Spin-orbit torque efficiency from a network of two nodes

Student: A heavy metal has thickness t, conductivity σ, spin diffusion length λ and spin Hall ratio θ. It meets a ferromagnet through a complex mixing conductance G per area. The torque efficiency is supposed to be

ξ = θ tanh(t/(2λ)) · 2λG / (σ + 2λG coth(t/λ)).   (1)

Why two different hyperbolic functions? And how can an efficiency be complex?

Lecturer: Two nodes will answer both questions. Take a model stack of the Pt/Cu/NiFe kind: heavy metal at 0 < z < t, a spacer of thickness d, then a ferromagnet with its spin along a fixed unit vector m. Transport is steady, linear and diffusive, and we work to first order in θ. A uniform in-plane current density j in the heavy metal drives a spin current θj along z, polarised along the in-plane unit vector s perpendicular to the current. The spin current J is the angular-momentum flux times 2e/ħ, with e > 0. The spin voltage V is the full difference of the spin-up and spin-down electrochemical potentials, divided by e.

Student: But J and V have spin directions. They are vectors.

Lecturer: Keep their parts transverse to m, which form a plane. For m not collinear with s, let 1 stand for m×(s×m) and i for m×s. Multiplying by i is then the operation m×. We define G = Gᵣ + iGᵢ, with Gᵣ > 0, by the transverse current that the ferromagnet absorbs: GᵣV + Gᵢ m×V = GV, with V taken at its surface. Write that current as ξj, with ξ = ξ_DL + iξ_FL. The torque per area is

τ = (ħj/2e) [ξ_DL m×(s×m) + ξ_FL m×s].

The real part is damping-like and the imaginary part field-like. Choosing s×m as the field-like direction would reverse the sign of ξ_FL. In the heavy metal,

J = θj − (σ/2) dV/dz,   d²V/dz² = V/λ²,

and J(0) = 0 at the free surface.

Student: That is a continuum. Two nodes must lose something.

Lecturer: The equation is of second order, so the two face values V₀ = V(0) and V₁ = V(t) fix the whole solution. With x = t/λ,

V(z) = [V₀ sinh((t − z)/λ) + V₁ sinh(z/λ)] / sinh x.

Put g = σ/(2λ) and differentiate:

J(0) = θj + b(V₀ − V₁) + aV₀,
J(t) = θj + b(V₀ − V₁) − aV₁,

where a = g tanh(x/2), b = g/sinh x and a + b = g coth x. These are two nodes joined by a conductance b, each losing spin through a leak a. The spin Hall source pumps θj from node 0 to node 1.

Student: You have left out the spacer.

Lecturer: Give it conductivity σ_N, no spin relaxation and no spin Hall effect, and take V and J continuous at its boundary with the heavy metal. Then J is constant across it and V drops by rJ, with r = 2d/σ_N. So J(t) = G(V₁ − rJ(t)), or

J(t) = G′V₁,   G′ = G/(1 + rG).

The two boundary conditions become

(a + b)V₀ − bV₁ = −θj,
−bV₀ + (a + b + G′)V₁ = θj.   (2)

Student: Why not go down to one node, with V uniform?

Lecturer: Add the two equations and set V₀ = V₁. The source cancels, leaving (2a + G′)V₁ = 0 and no torque. So keep both. Since (a + b)² − b² = g², the determinant of (2) is D = g² + gG′ coth x, and V₁ = aθj/D. Hence

ξ = G′V₁/j = θ tanh(x/2) G′/(g + G′ coth x).   (3)

Multiply numerator and denominator by 2λ. This is (1) with G′ in place of G, at every thickness, and it is (1) itself for d = 0.

Student: I still don't see what the two functions mean.

Lecturer: Use 1/G′ = r + 1/G and rearrange:

ξj = [(θj/g) tanh(x/2)] / [(coth x)/g + r + 1/G].   (4)

The numerator is the spin voltage V₁ when no current is drawn, so tanh sets the source voltage. The denominator holds three resistances in series: heavy metal, spacer and interface. So coth sets the internal resistance of the source.

Student: Show me with numbers.

Lecturer: Take t = 4 nm and d = 2 nm. Assume σ = 4 × 10⁶ S/m, λ = 2 nm, θ = 0.1, σ_N = 2 × 10⁷ S/m, Gᵣ = 6 × 10¹⁴ S/m² and Gᵢ = 10¹⁴ S/m². The results belong to this model and are not data for Pt, Cu or NiFe. We get g = 1.00 × 10¹⁵ S/m² and

a/g = 0.762,   b/g = 0.276,   G′/g = 0.537 + 0.0797 i.

Solving (2) in units of θj/g gives

V₀ = −0.834 − 0.00688 i,   V₁ = 0.488 − 0.0259 i.

The efficiencies compare as follows.

Two nodes, with spacer: ξ_DL = 0.0264, ξ_FL = 0.00250
Formula (1) with G′: ξ_DL = 0.0264, ξ_FL = 0.00250
Formula (1), no spacer: ξ_DL = 0.0283, ξ_FL = 0.00288

The spacer lowers both parts here, although it flips no spins.

Student: Surely a perfect interface would give back θ.

Lecturer: Not at finite thickness. With d = 0 and G → ∞, equation (3) gives θ tanh(x/2) tanh x = θ(1 − 1/cosh x), which is 0.0734 here. In this limit V₁ = 0, but the free surface holds a negative V₀, which draws part of the pumped current back through b.

Taking d = 0 and G → ∞ in (3) gives the top curve of the plot against t; the others use our finite G, with λ = 2 nm, d = 2 nm or no spacer, and the remaining parameters as before. Even the perfect interface approaches θ only when t is several times λ. With our G, ξ_DL levels off far below θ, at 0.0351 with the spacer and 0.0377 without it, and ξ_FL stays much smaller still.

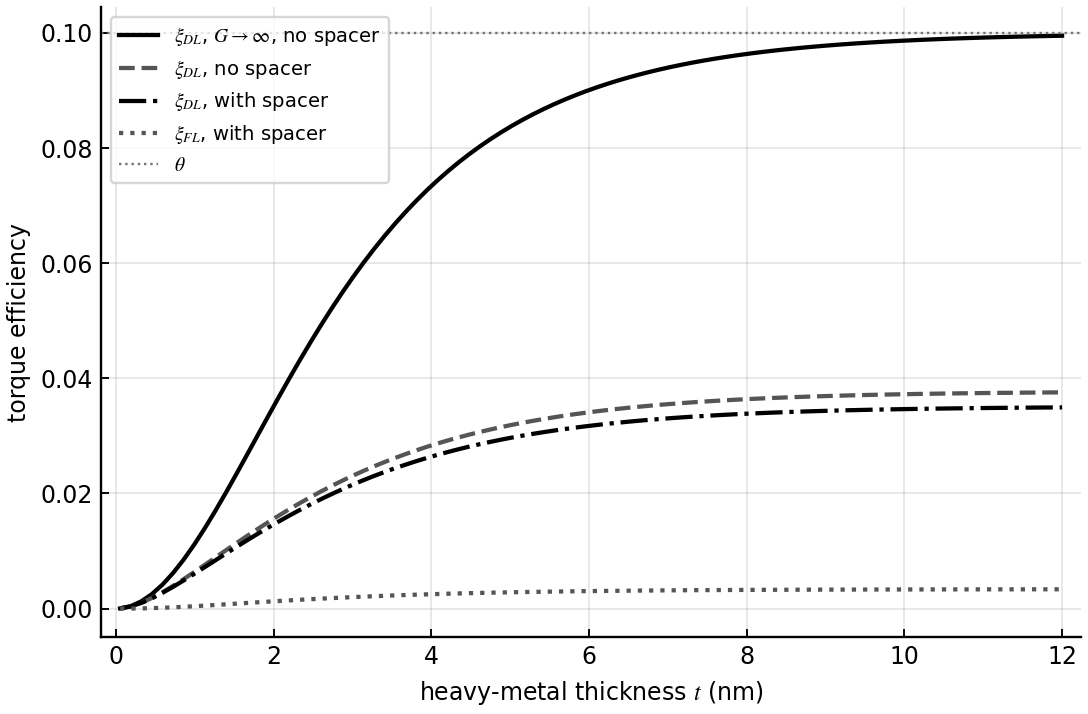

Student: At least ξ_FL/ξ_DL should equal Gᵢ/Gᵣ.

Lecturer: The other two resistances in (4) are real, so they change the phase of the sum:

ξ_FL/ξ_DL = Gᵢ / [Gᵣ + |G|² (r + (coth x)/g)].

Our model gives 0.0945, against Gᵢ/Gᵣ = 0.167. For Gᵢ ≠ 0 the ratio is smaller in magnitude than Gᵢ/Gᵣ, and it falls further as the spacer thickens or the heavy metal thins.